# Coupling-constant scaling of the exchange-correlation kernel

When the repulsion between electrons is multiplied by a factor $\lambda$, the exchange-correlation kernel becomes a function of $\lambda$. This dependence is fixed by the kernel at full repulsion, taken at a scaled density, at scaled positions and at a scaled frequency. We derive the relation in $d$ dimensions from the Schrödinger equation, specialize it to the uniform gas, and evaluate it for a two-dimensional electron gas.

## Premises and definitions

Consider $N$ nonrelativistic electrons of mass $m^*$ in a uniform medium of dielectric constant $\kappa$. Lengths, energies and times are measured in the units

$$
a^*=\frac{4\pi\varepsilon_0\kappa\hbar^2}{m^*e^2},\qquad E^*=\frac{\hbar^2}{m^*a^{*2}},\qquad \frac{\hbar}{E^*}. \tag{1}
$$

For $m^*=m_e$ and $\kappa=1$ these are Hartree atomic units. At interaction strength $\lambda$ the Hamiltonian is

$$
\hat H^\lambda=-\frac12\sum_i\nabla_i^2+\lambda\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}+\sum_i v(\mathbf r_i,t). \tag{2}
$$

The positions have $d=2$ or $d=3$ components, and the interaction is $1/r$ in both cases. A superscript on a Hamiltonian, energy, potential, kernel or response function labels the strength and is not a power. A quantity that depends on the strength and carries no such label is taken at strength 1.

We use three premises.

1. At $t=0$ the system is in a nondegenerate ground state. By the Hohenberg–Kohn theorem this state is a functional of the initial density, so the potentials below need no separate initial-state argument.
2. At every strength considered, zero included, the density $n(\mathbf r,t)$ is produced by a potential $v^\lambda[n]$ that is unique up to an additive function of time. Existence is assumed. Uniqueness is the Runge–Gross theorem for potentials that have a Taylor series in time, and is assumed for the others.
3. The functional $v^\lambda[n]$ is differentiable with respect to the density at the ground state, and the kernel defined below has a first derivative with respect to $\lambda$ at $\lambda=0$.

The Kohn–Sham potential is $v_s[n]=v^0[n]$. The exchange-correlation potential at strength $\lambda$ is defined by

$$
v_{xc}^\lambda[n]=v_s[n]-v^\lambda[n]-\lambda v_H[n],\qquad v_H[n](\mathbf r,t)=\int d^dr'\,\frac{n(\mathbf r',t)}{|\mathbf r-\mathbf r'|}. \tag{3}
$$

The density is the same in every term: as $\lambda$ changes, the external potential is adjusted to keep $n$ fixed. In particular $v_{xc}^0=0$.

The kernel is the linear response of $v_{xc}^\lambda$ to a small change $\delta n$ of a ground-state density $n(\mathbf r)$:

$$
\delta v_{xc}^\lambda(\mathbf r,t)=\int dt'\int d^dr'\,f_{xc}^\lambda[n](\mathbf r,\mathbf r',t-t')\,\delta n(\mathbf r',t'). \tag{4}
$$

It depends on the time difference because the reference state is stationary, and it vanishes for $t<t'$. Our Fourier convention is

$$
f_{xc}^\lambda[n](\mathbf r,\mathbf r',\omega)=\int dt\,e^{i\omega t}f_{xc}^\lambda[n](\mathbf r,\mathbf r',t), \tag{5}
$$

with $\operatorname{Im}\omega>0$ and real frequencies reached as a limit.

At fixed $N$ the change $\delta n$ integrates to zero, so a term of the kernel that is independent of $\mathbf r'$ contributes nothing to (4). A term that is independent of $\mathbf r$ adds a function of time to the potential. Equalities between potentials are therefore understood up to a function of time, and equalities between kernels up to terms of these two kinds.

Let $\chi^\lambda$ be the density response function at strength $\lambda$, and let $\chi_s=\chi^0$. The same density change can be written as $\delta n=\chi^\lambda\,\delta v^\lambda$ and as $\delta n=\chi_s\,\delta v_s$, where a product implies integration over the shared position at fixed frequency. With $w=1/|\mathbf r-\mathbf r'|$, the variation of (3) is $\delta v_s=\delta v^\lambda+(\lambda w+f_{xc}^\lambda)\,\delta n$. Inserting this in the second expression for $\delta n$ and comparing with the first gives the Dyson equation

$$
\chi^\lambda=\chi_s+\chi_s\left(\lambda w+f_{xc}^\lambda\right)\chi^\lambda. \tag{6}
$$

## Scaling the Schrödinger equation

Let $\Psi$ solve $i\partial_t\Psi=\hat H^{\lambda\gamma}\Psi$ at strength $\lambda\gamma$, with $\lambda>0$ and $\gamma\ge0$. We shall map it onto a solution at strength $\gamma$. Keeping $\gamma$ free lets one calculation cover the fully interacting system ($\gamma=1$), the Kohn–Sham system ($\gamma=0$) and the exchange limit ($\gamma\to0$).

Under a change of variables $\mathbf x=\alpha\mathbf r$, $\tau=\beta t$, the time derivative acquires a factor $\beta$, the kinetic energy a factor $\alpha^2$, and the interaction a factor $\alpha$. The equation takes the form it has at strength $\gamma$ if $\beta=\alpha^2=\lambda\alpha$. This requires $\alpha=\lambda$ and $\beta=\lambda^2$, so that

$$
\mathbf x=\lambda\mathbf r,\qquad \tau=\lambda^2t. \tag{7}
$$

Suppressing the spin variables, define

$$
\Phi(\mathbf x_1,\dots,\mathbf x_N,\tau)=\lambda^{-dN/2}\,\Psi\!\left(\frac{\mathbf x_1}{\lambda},\dots,\frac{\mathbf x_N}{\lambda},\frac{\tau}{\lambda^2}\right). \tag{8}
$$

Each of the $N$ volume elements obeys $d^dx=\lambda^d\,d^dr$, so $\Phi$ is normalized when $\Psi$ is. Antisymmetry and spin are unchanged. Now substitute

$$
\partial_t=\lambda^2\partial_\tau,\qquad \nabla_{\mathbf r}^2=\lambda^2\nabla_{\mathbf x}^2,\qquad \frac{\lambda\gamma}{|\mathbf r_i-\mathbf r_j|}=\frac{\lambda^2\gamma}{|\mathbf x_i-\mathbf x_j|}
$$

in the Schrödinger equation and divide by $\lambda^2$. The result is

$$
i\partial_\tau\Phi=\left[-\frac12\sum_i\nabla_{\mathbf x_i}^2+\gamma\sum_{i<j}\frac{1}{|\mathbf x_i-\mathbf x_j|}+\sum_i\tilde v(\mathbf x_i,\tau)\right]\Phi, \tag{9}
$$

with $\tilde v(\mathbf x,\tau)=\lambda^{-2}v(\mathbf x/\lambda,\tau/\lambda^2)$. Thus $\Phi$ evolves at strength $\gamma$ in the potential $\tilde v$.

The initial state must also be of the kind required by premise 1. For a static potential, the same substitution shows that $\hat H^{\lambda\gamma}$ with potential $v$ is unitarily equivalent to $\lambda^2$ times $\hat H^\gamma$ with potential $\tilde v$. Their eigenvalues are related by

$$
E^{\lambda\gamma}[v]=\lambda^2E^\gamma[\tilde v]. \tag{10}
$$

Since $\lambda^2>0$, the order and the degeneracies of the levels are preserved. A nondegenerate ground state is mapped onto a nondegenerate ground state.

The density of $\Phi$ is $N$ times the integral of $|\Phi|^2$ over $N-1$ positions, summed over spins. The normalization in (8) supplies $\lambda^{-dN}$ and the volume elements supply $\lambda^{d(N-1)}$, which leaves

$$
n_{1/\lambda}(\mathbf x,\tau)=\lambda^{-d}\,n\!\left(\frac{\mathbf x}{\lambda},\frac{\tau}{\lambda^2}\right). \tag{11}
$$

This density contains the same $N$ electrons as $n$. For $\lambda<1$ it is compressed in space and evolves faster.

## Scaling the potentials

Equations (9) and (11) show that $\tilde v$ produces the density $n_{1/\lambda}$ at strength $\gamma$, starting from a ground state. By the uniqueness in premise 2, $\tilde v$ is the potential $v^\gamma[n_{1/\lambda}]$. Solving the definition of $\tilde v$ for $v=v^{\lambda\gamma}[n]$ gives

$$
v^{\lambda\gamma}[n](\mathbf r,t)=\lambda^2\,v^\gamma[n_{1/\lambda}](\lambda\mathbf r,\lambda^2t). \tag{12}
$$

At $\gamma=0$ this is the relation $v_s[n](\mathbf r,t)=\lambda^2v_s[n_{1/\lambda}](\lambda\mathbf r,\lambda^2t)$ for the Kohn–Sham potential.

The Hartree potential is transformed directly. With $\mathbf x'=\lambda\mathbf r'$,

$$
v_H[n_{1/\lambda}](\lambda\mathbf r,\lambda^2t)=\int\lambda^d\,d^dr'\,\frac{\lambda^{-d}\,n(\mathbf r',t)}{\lambda|\mathbf r-\mathbf r'|}=\frac1\lambda\,v_H[n](\mathbf r,t). \tag{13}
$$

Multiplication by $\lambda^2\gamma$ shows that the Hartree term $\lambda\gamma\,v_H[n]$ equals $\lambda^2$ times the term $\gamma\,v_H[n_{1/\lambda}]$ at the scaled arguments. All three terms in the definition (3) therefore transform alike, and so does their combination:

$$
v_{xc}^{\lambda\gamma}[n](\mathbf r,t)=\lambda^2\,v_{xc}^\gamma[n_{1/\lambda}](\lambda\mathbf r,\lambda^2t). \tag{14}
$$

## Scaling the kernel

Equation (14) holds for every density admitted by the premises, so it may be differentiated. Add $\delta n(\mathbf r,t)$ to a ground-state density $n(\mathbf r)$. Because (11) is linear in $n$, the scaled density changes by $\lambda^{-d}\delta n(\mathbf x/\lambda,\tau/\lambda^2)$. Applying (4) to the right side of (14) gives

$$
\delta v_{xc}^{\lambda\gamma}(\mathbf r,t)=\lambda^2\int d\tau'\int d^dx'\,f_{xc}^\gamma[n_{1/\lambda}](\lambda\mathbf r,\mathbf x',\lambda^2t-\tau')\,\lambda^{-d}\,\delta n\!\left(\frac{\mathbf x'}{\lambda},\frac{\tau'}{\lambda^2}\right).
$$

Put $\mathbf x'=\lambda\mathbf r'$ and $\tau'=\lambda^2t'$. The measure contributes $\lambda^{d+2}$, and the total power of $\lambda$ is $2-d+(d+2)=4$. Comparison with (4) at strength $\lambda\gamma$, for arbitrary $\delta n$, yields

$$
f_{xc}^{\lambda\gamma}[n](\mathbf r,\mathbf r',t)=\lambda^4\,f_{xc}^\gamma[n_{1/\lambda}](\lambda\mathbf r,\lambda\mathbf r',\lambda^2t). \tag{15}
$$

In the transform (5), the substitution $\tau=\lambda^2t$ turns $dt$ into $\lambda^{-2}d\tau$ and $e^{i\omega t}$ into $e^{i(\omega/\lambda^2)\tau}$. Hence

$$
f_{xc}^{\lambda\gamma}[n](\mathbf r,\mathbf r',\omega)=\lambda^2\,f_{xc}^\gamma[n_{1/\lambda}](\lambda\mathbf r,\lambda\mathbf r',\omega/\lambda^2). \tag{16}
$$

Setting $\gamma=1$ gives the **coupling-constant scaling law**

$$
\boxed{f_{xc}^\lambda[n](\mathbf r,\mathbf r',\omega)=\lambda^2\,f_{xc}[n_{1/\lambda}](\lambda\mathbf r,\lambda\mathbf r',\omega/\lambda^2)} \tag{17}
$$

with $n_{1/\lambda}(\mathbf r)=\lambda^{-d}n(\mathbf r/\lambda)$. The prefactor $\lambda^2$ is the same in two and three dimensions, because the factor $\lambda^{-d}$ of the density has cancelled the factor $\lambda^d$ of the volume element. Division by $\lambda^2$ maps the upper half of the frequency plane onto itself, so (17) holds at imaginary frequencies as well.

## Exchange and correlation parts

The kernel vanishes at zero strength, since $v_{xc}^0=0$. Its exchange part is defined as the term of first order in the strength at fixed density, which exists by premise 3:

$$
f_x[n]=\lim_{\gamma\to0}\frac{f_{xc}^\gamma[n]}{\gamma},\qquad f_x^\lambda[n]=\lambda f_x[n]. \tag{18}
$$

Divide (16) by $\gamma$ and let $\gamma\to0$. The left side tends to $\lambda f_x[n]$, and the right side to $\lambda^2$ times the exchange kernel of the scaled density:

$$
\lambda f_x[n](\mathbf r,\mathbf r',\omega)=\lambda^2\,f_x[n_{1/\lambda}](\lambda\mathbf r,\lambda\mathbf r',\omega/\lambda^2). \tag{19}
$$

The exchange part is thus linear in $\lambda$ and also obeys the scaling law by itself. Together these two properties constrain how $f_x$ depends on the density. The correlation part is the remainder $f_c^\lambda=f_{xc}^\lambda-\lambda f_x$. Subtracting (19) from (17) gives

$$
f_c^\lambda[n](\mathbf r,\mathbf r',\omega)=\lambda^2\,f_c[n_{1/\lambda}](\lambda\mathbf r,\lambda\mathbf r',\omega/\lambda^2), \tag{20}
$$

and by (18) the ratio $f_c^\lambda/\lambda$ tends to zero with $\lambda$.

## The uniform gas

Place the electrons in a periodic box with a rigid neutralizing background, and multiply all Coulomb terms, including those of the background, by the same strength. The map (7) multiplies the side of the box by $\lambda$, and every Coulomb term is inversely proportional to length, so the derivation carries over. We assume that the thermodynamic limit exists and that the ground state is homogeneous, isotropic and spin-unpolarized at all densities involved.

The density parameter $r_s$ is defined by $\pi r_s^2n=1$ for $d=2$ and by $\tfrac43\pi r_s^3n=1$ for $d=3$. In both cases $n\propto r_s^{-d}$, so the scaled density $\lambda^{-d}n$ has the parameter $\lambda r_s$.

The kernel now depends on the two positions through the length of $\boldsymbol\rho=\mathbf r-\mathbf r'$. For $q\neq0$ define

$$
f_{xc}^\lambda(r_s,q,\omega)=\int d^d\rho\;e^{-i\mathbf q\cdot\boldsymbol\rho}\,f_{xc}^\lambda(r_s,\rho,\omega). \tag{21}
$$

An additive constant in the kernel does not contribute at $q\ne0$. Insert (17) and substitute $\mathbf x=\lambda\boldsymbol\rho$. The measure becomes $\lambda^{-d}d^dx$ and the phase becomes $(\mathbf q/\lambda)\cdot\mathbf x$, so that

$$
f_{xc}^\lambda(r_s,q,\omega)=\lambda^{2-d}\,f_{xc}(\lambda r_s,q/\lambda,\omega/\lambda^2). \tag{22}
$$

The dimension has re-entered through the spatial Fourier transform. In three dimensions the prefactor is $\lambda^{-1}$. In two dimensions it is unity:

$$
\boxed{f_{xc}^\lambda(r_s,q,\omega)=f_{xc}(\lambda r_s,q/\lambda,\omega/\lambda^2)\qquad(d=2)} \tag{23}
$$

Equation (22) can also be read from the units (1). Multiplying the interaction by $\lambda$ is the same as replacing $\kappa$ by $\kappa/\lambda$, which changes $a^*$ to $a^*/\lambda$ and $E^*$ to $\lambda^2E^*$. A given physical density, wave number and frequency then have the values $\lambda r_s$, $q/\lambda$ and $\omega/\lambda^2$ in the new units. The unit of the kernel (21) is $E^*a^{*d}$, which changes by $\lambda^{2-d}$. For $d=2$ this unit is $\hbar^2/m^*$ and does not contain $\kappa$.

## Consistency with the Dyson equation

The response function can be scaled without reference to the kernel. By (11), a density change is $\lambda^d$ times its scaled counterpart. By (12), the scaled potential change is $\lambda^{-2}$ times the original one. The integration over the source point and time contributes $\lambda^{d+2}$, so the prefactor of $\chi$ in space and time is $\lambda^{2d}$. The time transform removes $\lambda^2$ and the space transform removes $\lambda^d$, leaving

$$
\chi^{\lambda\gamma}(r_s,q,\omega)=\lambda^{d-2}\,\chi^\gamma(\lambda r_s,q/\lambda,\omega/\lambda^2). \tag{24}
$$

For $\gamma=0$ this can be verified on the Lindhard function

$$
\chi_s(r_s,q,\omega)=2\int\frac{d^dk}{(2\pi)^d}\,\frac{\theta(k_F-k)-\theta(k_F-|\mathbf k+\mathbf q|)}{\omega-\mathbf k\cdot\mathbf q-q^2/2},
$$

where $\theta$ is the step function and $k_F\propto1/r_s$ is the Fermi wave number. The substitution $\mathbf k=\lambda\mathbf k'$ extracts $\lambda^d$ from the measure and $\lambda^{-2}$ from the denominator. The remaining integral has the arguments $k_F/\lambda$, $q/\lambda$ and $\omega/\lambda^2$, as (24) requires.

In the uniform gas the Dyson equation (6) is algebraic, and solving it for the kernel gives

$$
f_{xc}^\lambda=\frac1{\chi_s}-\frac1{\chi^\lambda}-\lambda w(q). \tag{25}
$$

The Coulomb transform is $w(q)=2\pi/q$ for $d=2$ and $w(q)=4\pi/q^2$ for $d=3$. Both satisfy $\lambda w(q)=\lambda^{2-d}w(q/\lambda)$. By (24) the two inverse response functions carry the same factor $\lambda^{2-d}$. Every term on the right of (25) therefore scales alike, and (22) is recovered.

## Reduced variables in two dimensions

From here on $d=2$. With two spin states per wave vector, $n=k_F^2/2\pi$ and $k_F=\sqrt2/r_s$. Introduce

$$
Q=\frac{q}{k_F},\qquad \Omega=\frac{\omega}{k_F^2},\qquad f_{xc}(r_s,q,\omega)=F(r_s,Q,\Omega).
$$

The gas with parameter $\lambda r_s$ has the Fermi wave number $k_F/\lambda$. The arguments $q/\lambda$ and $\omega/\lambda^2$ in (23) thus correspond to unchanged values of $Q$ and $\Omega$, and

$$
f_{xc}^\lambda(r_s,q,\omega)=F(\lambda r_s,Q,\Omega). \tag{26}
$$

At fixed $Q$ and $\Omega$, strength and density enter through the single product $\lambda r_s$. Weakening the interaction is equivalent to raising the density from $n$ to $n/\lambda^2$.

For the exchange part, (19) becomes $F_x(\lambda r_s,Q,\Omega)=\lambda F_x(r_s,Q,\Omega)$. The ratio $F_x/r_s$ is then independent of $r_s$, so there is a function $g$ such that

$$
f_x^\lambda(r_s,q,\omega)=\lambda r_s\,g(Q,\Omega). \tag{27}
$$

Define the local-field factor by $f_{xc}^\lambda=-\lambda w(q)\,G^\lambda$. Since $w(q)=\sqrt2\,\pi r_s/Q$, equation (26) gives

$$
G^\lambda=-\frac{Q\,F(\lambda r_s,Q,\Omega)}{\sqrt2\,\pi\,\lambda r_s}. \tag{28}
$$

This too depends on $\lambda$ and $r_s$ through their product. By (27), its exchange part $-Qg/(\sqrt2\,\pi)$ depends on neither.

Finally, the substitution $s=\lambda r_s$ turns an average over the strength into an average over the density parameter:

$$
\int_0^1d\lambda\,f_{xc}^\lambda(r_s,q,\omega)=\frac1{r_s}\int_0^{r_s}ds\,F(s,Q,\Omega). \tag{29}
$$

## The static long-wavelength limit

Let $K^\lambda(r_s)$ be the limit of the kernel when first $\omega\to0$ and then $q\to0$. Equation (23) predicts $K^\lambda(r_s)=K(\lambda r_s)$. We now obtain this relation a second way, from the ground-state energy.

By (10), the energy per electron obeys $\epsilon^\lambda(r_s)=\lambda^2\epsilon(\lambda r_s)$. The noninteracting kinetic energy per electron, $k_F^2/4=1/(2r_s^2)$, obeys the same relation, and the background cancels the Hartree energy. The exchange-correlation energy per electron is the difference of the total and the noninteracting kinetic energy, so

$$
\epsilon_{xc}^\lambda(r_s)=\lambda^2\,\epsilon_{xc}(\lambda r_s). \tag{30}
$$

The static kernel is the second functional derivative of the ground-state exchange-correlation energy. As a further premise, we assume that for $q\to0$ this derivative tends to that of the local expression $\int n\,\epsilon_{xc}^\lambda\,d^2r$, and that this limit commutes with $\lambda\to0$. The first part of this premise is the compressibility sum rule,

$$
K^\lambda=\frac{\partial^2(n\,\epsilon_{xc}^\lambda)}{\partial n^2}. \tag{31}
$$

From $n=1/(\pi r_s^2)$ we have $\partial/\partial n=-\tfrac12\pi r_s^3\,\partial/\partial r_s$. The first derivative of $n\epsilon_{xc}^\lambda$ is $\epsilon_{xc}^\lambda-\tfrac12r_s\,\partial\epsilon_{xc}^\lambda/\partial r_s$, and the second is

$$
K^\lambda(r_s)=\frac{\pi r_s^3}{4}\left(r_s\frac{\partial^2\epsilon_{xc}^\lambda}{\partial r_s^2}-\frac{\partial\epsilon_{xc}^\lambda}{\partial r_s}\right). \tag{32}
$$

By (30), the first and second derivatives with respect to $r_s$ are $\lambda^3\epsilon_{xc}'(s)$ and $\lambda^4\epsilon_{xc}''(s)$, where $s=\lambda r_s$ and a prime denotes $d/ds$. Each power of $\lambda$ combines with one power of $r_s$:

$$
K^\lambda(r_s)=\frac{\pi s^3}{4}\left[s\,\epsilon_{xc}''(s)-\epsilon_{xc}'(s)\right]=K(\lambda r_s). \tag{33}
$$

This confirms the unit prefactor in (23).

The exchange contribution follows from first-order perturbation theory in the interaction. The sum over two spin directions cancels the factor $\tfrac12$ for pairs, and the exchange energy per area is

$$
n\epsilon_x=-\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\int_{k'<k_F}\frac{d^2k'}{(2\pi)^2}\,\frac{2\pi}{|\mathbf k-\mathbf k'|}.
$$

At fixed $\mathbf p=\mathbf k-\mathbf k'$, the remaining integration gives the overlap area of two Fermi discs whose centers are a distance $p$ apart. With $y=p/2k_F$ this area is $2k_F^2\,(\arccos y-y\sqrt{1-y^2})$. The angular integration turns $d^2p/p$ into $4\pi k_F\,dy$, so

$$
n\epsilon_x=-\frac{k_F^3}{\pi^2}\int_0^1\left(\arccos y-y\sqrt{1-y^2}\right)dy=-\frac{2k_F^3}{3\pi^2},
$$

where the two terms of the integral give $1$ and $-\tfrac13$. Dividing by $n=k_F^2/2\pi$ and applying (33), we find

$$
\epsilon_x(r_s)=-\frac{4\sqrt2}{3\pi r_s},\qquad K_x^\lambda(r_s)=-\sqrt2\,\lambda r_s. \tag{34}
$$

This has the form (27), with $g\to-\sqrt2$ in the static long-wavelength limit. Attaching the three-dimensional prefactor $\lambda^{-1}$ to $K_x(\lambda r_s)$ would cancel the factor $\lambda$ and contradict the linearity of exchange.

## Numerical illustration: a two-dimensional semiconductor channel

Take a model channel of zero thickness with a single parabolic, spin-degenerate valley. Its assumed effective mass is 0.2 $m_e$, and it lies in a uniform medium with an assumed dielectric constant $\kappa$ of 10. The units (1) are then $a^*$ = 2.65 nm and $E^*$ = 54.4 meV, and the unit of the kernel is $\hbar^2/m^*$ = 381 meV nm². At a sheet density of 2 × 10¹² cm⁻² the density parameter is $r_s$ = 1.51.

For the correlation energy per electron at full strength we assume the model form

$$
\epsilon_c(r_s)=-\frac{A}{1+Br_s}, \tag{35}
$$

with the assumed parameters $A$ = 0.2 (in units of $E^*$) and $B$ = 0.8. The numbers below are those of this model. Its derivatives are $\epsilon_c'(s)=AB/(1+Bs)^2$ and $\epsilon_c''(s)=-2AB^2/(1+Bs)^3$. Inserting them in (33) and adding (34) gives

$$
K^\lambda(r_s)=-\sqrt2\,s-\frac{\pi AB}{4}\,\frac{s^3(1+3Bs)}{(1+Bs)^3},\qquad s=\lambda r_s. \tag{36}
$$

The second term is the correlation part $K_c^\lambda$. For small $\lambda$ it starts as $-\tfrac14\pi AB\,\lambda^3r_s^3$. There is no term in $\lambda^2$, because the second-order energy per electron, $-\lambda^2A$, contributes to $n\epsilon_{xc}^\lambda$ a term linear in $n$, which drops out of (31).

The table lists (36) at four strengths for the same sheet density. The second column gives the dielectric constant that realizes each strength. The three kernel columns are in meV nm².

| $\lambda$ | $\kappa/\lambda$ | $\lambda r_s$ | $K_x^\lambda$ | $K_c^\lambda$ | $K^\lambda$ |
|---|---|---|---|---|---|
| 1/4 | 40.0 | 0.377 | -203.1 | -2.2 | -205.3 |
| 1/2 | 20.0 | 0.754 | -406.2 | -14.0 | -420.2 |
| 3/4 | 13.3 | 1.131 | -609.3 | -37.2 | -646.5 |
| 1 | 10.0 | 1.508 | -812.4 | -70.6 | -883.0 |

The row $\lambda=1/2$ describes the channel with its dielectric constant doubled. By (23) it also describes the channel in the original medium at four times the density, 8.00 × 10¹² cm⁻². Halving the strength halves the exchange part, but reduces the correlation part to a fraction 0.198 of its full value. The share of correlation in the kernel falls from 8.0% to 3.3%.

The strength $\lambda$ runs from zero to one in the figure, which shows the kernel (36) and its two parts for $\kappa$ = 10 and $n$ = 2 × 10¹² cm⁻², together with the kernel at the density $4n$. The exchange part is a straight line, and the total bends away from it as the correlation part sets in with $\lambda^3$. The curve for $4n$ is the curve for $n$ stretched horizontally by a factor of two, so it reaches at full strength the value -420.2 meV nm² that the latter has at $\lambda=1/2$.

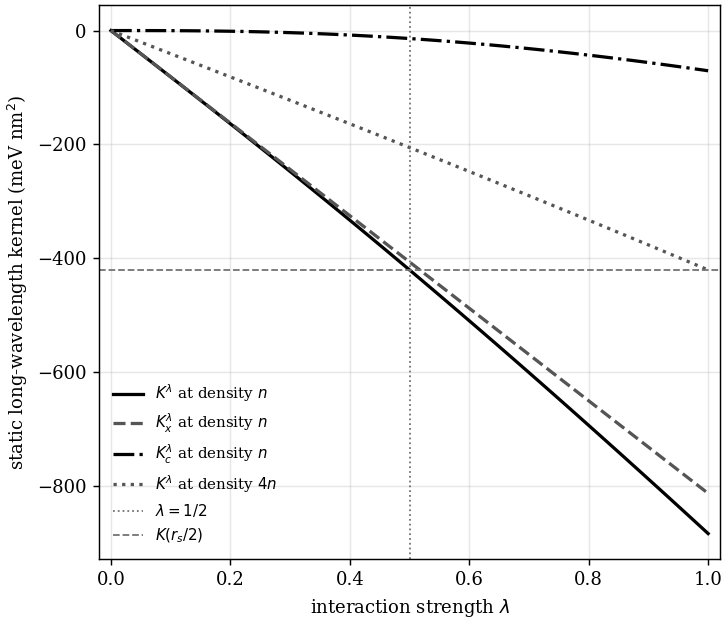

The average over the strength follows from (29). With $z=Bs$, the correlation term of (36) is $-(\pi A/4B^2)\,z^3(1+3z)/(1+z)^3$, and

$$
\frac{z^3(1+3z)}{(1+z)^3}=3z-8+\frac{15}{1+z}-\frac{9}{(1+z)^2}+\frac{2}{(1+z)^3}.
$$

Integrating term by term from $0$ to $Z=Br_s$ gives

$$
\int_0^1K^\lambda\,d\lambda=-\frac{r_s}{\sqrt2}-\frac{\pi A}{4B^3r_s}\left[\frac32Z^2-8Z+15\ln(1+Z)-\frac{9Z}{1+Z}+\frac{Z(2+Z)}{(1+Z)^2}\right]. \tag{37}
$$

The exchange term is -406.2 meV nm², one half of its value at full strength. The correlation term is -21.4 meV nm², a fraction 0.303 of its value at full strength. The static long-wavelength kernel of the model channel, averaged over the coupling constant, is their sum, -427.6 meV nm².